# Wigner and Hedin–Lundqvist correlation: from energy to potential and back

The correlation energy per electron of the uniform electron gas and its correlation potential determine each other once one boundary condition is fixed. We derive this link and use it in both directions: from the Wigner energy to its potential, and from the Hedin–Lundqvist potential to its energy. Both potentials then enter the bulk term of the work function for a jellium model of an aluminium contact.

## 1. Premises and conventions

1. **System.** The electrons form a uniform, spin-unpolarised, nonrelativistic gas at zero temperature, in the thermodynamic limit. A uniform positive background (jellium) keeps the system neutral at every density.
2. **Units.** Formulas are in Hartree atomic units, $\hbar=m_e=e=4\pi\epsilon_0=1$. Energies are in hartree (27.211 eV) and lengths in bohr.
3. **Density.** The density $n$ is expressed through the radius $r_s$ of a sphere that holds one electron on average, $n=3/(4\pi r_s^3)$.
4. **Energy.** The energy per electron is $\varepsilon=t+\varepsilon_x+\varepsilon_c$. Here $t$ and $\varepsilon_x$ are the kinetic and exchange energies of the filled Fermi sphere, and the remainder defines the correlation energy $\varepsilon_c$.
5. **Regularity.** The function $\varepsilon_c(r_s)$ is continuously differentiable, and the correlation energy per volume vanishes with the density: $n\varepsilon_c\to0$ as $n\to0$.

The two parametrisations are further premises, stated in Sections 4 and 5. Their constants are assumed parameters that define the models.

## 2. The link between energy and potential

### From energy to potential

The energy of $N$ electrons in a volume $V$ is $E=Vn\varepsilon(n)$. The chemical potential, measured from the mean electrostatic potential energy of an electron in the gas, is

$$\mu=\left(\frac{\partial E}{\partial N}\right)_V=\frac{d(n\varepsilon)}{dn}=\varepsilon+n\frac{d\varepsilon}{dn}.$$

Since $r_s\propto n^{-1/3}$, we have $n\,dr_s/dn=-r_s/3$, so that $n\,d/dn=-(r_s/3)\,d/dr_s$. The relation between $\varepsilon$ and $\mu$ is linear and therefore applies to each part of the energy separately. The correlation part of $\mu$ is the correlation potential,

$$v_c=\frac{d(n\varepsilon_c)}{dn}=\varepsilon_c-\frac{r_s}{3}\frac{d\varepsilon_c}{dr_s}.\tag{1}$$

For a power law the same operation gives

$$\left(1-\frac{r_s}{3}\frac{d}{dr_s}\right)r_s^{-p}=\left(1+\frac p3\right)r_s^{-p}.\tag{2}$$

### From potential to energy

If $v_c$ is given, Eq. (1) is a linear first-order differential equation for $\varepsilon_c$. Multiplying it by $-3/r_s^4$ turns its right side into a derivative:

$$\frac{d}{dr_s}\left(\frac{\varepsilon_c}{r_s^3}\right)=-\frac{3v_c}{r_s^4}.$$

The homogeneous solution is $\lambda r_s^3$ with constant $\lambda$. It adds the constant $\frac{3}{4\pi}\lambda$ to the energy per volume and nothing to the potential, so $v_c$ cannot fix $\lambda$. Premise 5 does, because it requires $\varepsilon_c/r_s^3\to0$ as $r_s\to\infty$. Integrating from $r_s$ to infinity then gives

$$\varepsilon_c(r_s)=3r_s^3\int_{r_s}^{\infty}\frac{v_c(s)}{s^4}\,ds=\frac1n\int_0^n v_c\,dn'.\tag{3}$$

The last form follows from the substitution $n'=3/(4\pi s^3)$. It says that the energy per electron is the mean of the potential over all densities between zero and $n$.

## 3. Kinetic and exchange terms

With two spin states per wave vector, a Fermi sphere of radius $k_F$ holds the density $n=k_F^3/(3\pi^2)$. Hence $k_F=(9\pi/4)^{1/3}/r_s$. Averaging $k^2/2$ over the sphere gives $t=3k_F^2/10$.

The exchange energy per volume is the Fock integral over pairs of occupied states of equal spin. The factor 2 for spin cancels the factor 1/2 for double counting:

$$n\varepsilon_x=-\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf k'|^2}.$$

At fixed $\mathbf q=\mathbf k-\mathbf k'$, the remaining integral is the volume shared by two Fermi spheres whose centres are a distance $q$ apart. With $y=q/(2k_F)\le1$, this volume consists of two spherical caps:

$$\Omega=2\int_{k_Fy}^{k_F}\pi(k_F^2-z^2)\,dz=\frac{4\pi k_F^3}{3}\left(1-\frac{3y}{2}+\frac{y^3}{2}\right).$$

The $q^2$ in the volume element $4\pi q^2dq$ cancels the Coulomb denominator, and the bracket integrates to 3/8 over $0\le y\le1$. Thus

$$n\varepsilon_x=-\frac{(4\pi)^2}{(2\pi)^6}\cdot\frac{4\pi k_F^3}{3}\cdot2k_F\cdot\frac38=-\frac{k_F^4}{4\pi^3}.$$

Dividing by $n$,

$$\varepsilon_x=-\frac{3k_F}{4\pi}=-\frac{c_x}{r_s},\qquad c_x=\frac{3}{4\pi}\left(\frac{9\pi}{4}\right)^{1/3},\tag{4}$$

with $c_x$ = 0.458. By Eq. (2), the kinetic term ($p=2$) is multiplied by 5/3 and the exchange term ($p=1$) by 4/3 on passing to the chemical potential:

$$\mu=\frac{k_F^2}{2}-\frac{k_F}{\pi}+v_c.\tag{5}$$

## 4. The Wigner form

### The low-density tail

As the model for large $r_s$, we place each electron in its own sphere of background, of radius $r_s$ and charge $+1$. The interaction between different neutral spheres is set to zero.

By Gauss's law, the field of the background at a distance $s<r_s$ from the centre is $s/r_s^3$. Integrating inward from the surface, where the potential is $1/r_s$, gives

$$\phi(s)=\frac{3r_s^2-s^2}{2r_s^3}.$$

An electron at the centre has the energy $-\phi(0)=-3/(2r_s)$. The electrostatic energy of the background itself is

$$\frac12\int_0^{r_s}n\,\phi(s)\,4\pi s^2\,ds=\frac{3}{5r_s}.$$

Their sum is the sphere energy, $-9/(10r_s)$.

A displaced electron gains the potential energy $s^2/(2r_s^3)$. We take this parabola to hold at all $s$, which makes the electron a three-dimensional oscillator of frequency $r_s^{-3/2}$ and zero-point energy $\tfrac32r_s^{-3/2}$. Both this energy and $t\propto r_s^{-2}$ fall faster than $1/r_s$. In $\varepsilon_c=\varepsilon-t-\varepsilon_x$ the leading term is therefore the sphere energy minus the exchange energy:

$$\varepsilon_c\to-\left(\frac{9}{10}-c_x\right)\frac1{r_s}\qquad(r_s\to\infty).\tag{6}$$

The coefficient $9/10-c_x$ equals 0.442.

### Energy and potential

The Wigner form is an interpolation that has a $1/r_s$ tail and stays finite at $r_s=0$:

$$\varepsilon_c^{\mathrm W}=-\frac{a}{r_s+b}.\tag{7}$$

We take the assumed constants $a$ = 0.44 and $b$ = 7.8. The value of $a$ reproduces the coefficient in Eq. (6) to within one per cent. The sphere model leaves $b$ free, and $b$ sets the high-density limit $-a/b$.

The derivative is $d\varepsilon_c^{\mathrm W}/dr_s=a/(r_s+b)^2$. Inserting it in Eq. (1) gives the Wigner potential,

$$v_c^{\mathrm W}=-\frac{a}{r_s+b}-\frac{a\,r_s}{3(r_s+b)^2}=-\frac{a\,(4r_s+3b)}{3(r_s+b)^2}.\tag{8}$$

The second term in the middle expression is negative, so $v_c^{\mathrm W}<\varepsilon_c^{\mathrm W}<0$ for $r_s>0$. As $r_s\to0$, energy and potential both tend to $-a/b$ = −0.0564 hartree. As $r_s\to\infty$, the potential tends to $-4a/(3r_s)$, which is Eq. (2) with $p=1$.

## 5. The Hedin–Lundqvist form

### Integrating the potential

Here the premise is a form for the potential,

$$v_c^{\mathrm{HL}}=-C\ln\left(1+\frac1x\right),\qquad x=\frac{r_s}{A},\tag{9}$$

with the assumed constants $C$ = 0.0225 and $A$ = 21.

Insert Eq. (9) in Eq. (3) and substitute $u=A/s$. Then $ds/s^4=-u^2du/A^3$, and the limits $s=r_s$ and $s=\infty$ become $u=1/x$ and $u=0$:

$$\varepsilon_c^{\mathrm{HL}}=-3Cx^3\int_0^{1/x}u^2\ln(1+u)\,du.$$

Integrate by parts, choosing $(1+u^3)/3$ as the antiderivative of $u^2$. With this choice the remaining integrand is a polynomial, because $1+u^3=(1+u)(1-u+u^2)$. For an upper limit $w$,

$$\int_0^w u^2\ln(1+u)\,du=\frac{1+w^3}{3}\ln(1+w)-\frac13\int_0^w(1-u+u^2)\,du,$$

and the last integral equals $w-w^2/2+w^3/3$. Setting $w=1/x$ and multiplying by $-3Cx^3$ gives the Hedin–Lundqvist energy,

$$\varepsilon_c^{\mathrm{HL}}=-C\,G(x),\qquad G(x)=(1+x^3)\ln\left(1+\frac1x\right)+\frac x2-x^2-\frac13.\tag{10}$$

### Check by differentiation

Write $L=\ln(1+1/x)$, so that $dL/dx=-1/[x(1+x)]$. The same factorisation of $1+x^3$ yields

$$G'(x)=3x^2L-\frac1x+\frac32-3x.$$

In $G-xG'/3$ the terms $x^3L$ cancel, and so do the polynomial terms, leaving $L$. Since $r_s\,d/dr_s=x\,d/dx$, Eq. (1) applied to Eq. (10) returns Eq. (9).

### Limits

At high density, $x\to0$, we have $L+\ln x\to0$ and $x^3L\to0$. Up to terms that vanish in this limit,

$$v_c^{\mathrm{HL}}\simeq C\ln\frac{r_s}{A},\qquad\varepsilon_c^{\mathrm{HL}}\simeq C\ln\frac{r_s}{A}+\frac C3.$$

Both diverge logarithmically, whereas the Wigner expressions stay finite.

At low density, for $x>1$, the power series of $\ln(1+u)$ converges uniformly on $0\le u\le1/x$ and can be integrated term by term:

$$G(x)=3\sum_{j=1}^{\infty}\frac{(-1)^{j+1}}{j(j+3)\,x^j}=\frac{3}{4x}-\frac{3}{10x^2}+\dots$$

The growing powers of $x$ in Eq. (10) have cancelled. The tail is $\varepsilon_c^{\mathrm{HL}}\to-3CA/(4r_s)$. Its coefficient, 0.354, is smaller than the Wigner coefficient $a$.

The potential in Eq. (9) is negative and falls as the density rises. By Eq. (3) the energy is its mean over lower densities, so $v_c^{\mathrm{HL}}<\varepsilon_c^{\mathrm{HL}}<0$, the same ordering as for the Wigner form.

## 6. The bulk term of the work function

Let the background end at a plane, with the metal neutral as a whole and its interior equal to the uniform gas of Section 1. Split the total energy into the classical electrostatic energy of all charges and a functional $\mathcal F[n]$ containing the kinetic, exchange and correlation energies.

By the Hohenberg–Kohn variational principle, the ground-state density makes the total energy stationary at fixed electron number. The Lagrange multiplier is the electrochemical potential $\bar\mu$:

$$\bar\mu=U(\mathbf r)+\frac{\delta\mathcal F}{\delta n(\mathbf r)}.$$

Here $U$ is the electrostatic potential energy of an electron. Deep inside, $U$ has the mean value $U_{\mathrm{in}}$, and the functional derivative becomes $d(n\varepsilon)/dn=\mu$. Hence $\bar\mu=U_{\mathrm{in}}+\mu$.

The work function $\Phi$ is the energy needed to remove an electron from the metal and leave it at rest in the vacuum, where its energy is $U_{\mathrm{vac}}$. Thus $\Phi=U_{\mathrm{vac}}-\bar\mu$. Defining the surface dipole barrier $D=U_{\mathrm{vac}}-U_{\mathrm{in}}$ and using Eq. (5),

$$\Phi=D-\mu=D-\left(\frac{k_F^2}{2}-\frac{k_F}{\pi}+v_c\right).\tag{11}$$

The bulk term $-\mu$ is fixed by $r_s$ and the chosen correlation form. Since $v_c<0$ in both forms, correlation raises $\Phi$ at fixed $D$.

## 7. Illustration: a jellium model of an aluminium contact

We represent the metal by jellium with an assumed $r_s$ = 2.1. This corresponds to a density of 1.74 × 10²³ cm⁻³, with $k_F$ = 0.914 inverse bohr and $x$ = 0.100. The table follows from Section 3 and Eqs. (7) to (10), with each entry rounded separately.

| Term | Energy per electron (eV) | Contribution to $\mu$ (eV) |
|---|---|---|
| Kinetic | 6.818 | 11.363 |
| Exchange | -5.937 | -7.916 |
| Correlation, Wigner | -1.209 | -1.295 |
| Correlation, Hedin–Lundqvist | -1.290 | -1.468 |
| Total with Wigner | -0.328 | 2.153 |
| Total with Hedin–Lundqvist | -0.409 | 1.979 |

Exchange and correlation cancel more than three quarters of the Fermi energy $k_F^2/2$. The chemical potential stays positive with either form, so the bulk term $-\mu$ is negative, and a positive work function requires $D>\mu$.

The two correlation energies differ by 0.081 eV. The two potentials differ by 0.173 eV, more than twice as much. The excess comes from the slope term of Eq. (1), $v_c-\varepsilon_c$, which is -0.086 eV for the Wigner form and -0.178 eV for the Hedin–Lundqvist form.

The plot below shows $\varepsilon_c$ and $v_c$ against $r_s$ from Eqs. (7) to (10), with the constants $a$, $b$, $C$ and $A$ held at their assumed values and the aluminium model marked at $r_s$ = 2.1. Each potential lies below its energy, but toward high density the Wigner pair merges and levels off at $-a/b$ = −1.54 eV, while the Hedin–Lundqvist pair keeps falling logarithmically with a gap that approaches $C/3$ = 0.204 eV. The two energies cross at an $r_s$ somewhat above that of aluminium, as do the two potentials, and at low density the Wigner form is the more negative.

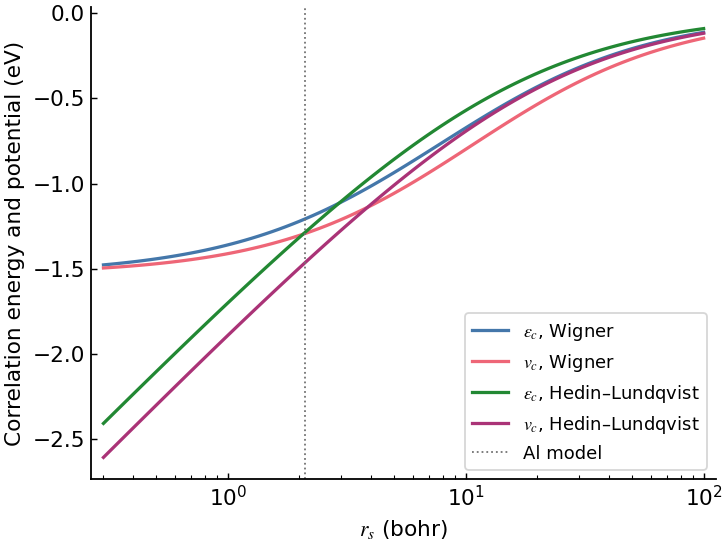

The compiled work function of Al(100) is 4.31 eV (Tran 2019). By Eq. (11), the model reproduces this value if its barrier is $D=\Phi+\mu$. This gives 6.46 eV with Wigner correlation and 6.29 eV with Hedin–Lundqvist correlation. Both barriers are inferred from the compiled work function, using the assumed density and correlation constants. Their difference equals the difference between the two correlation potentials.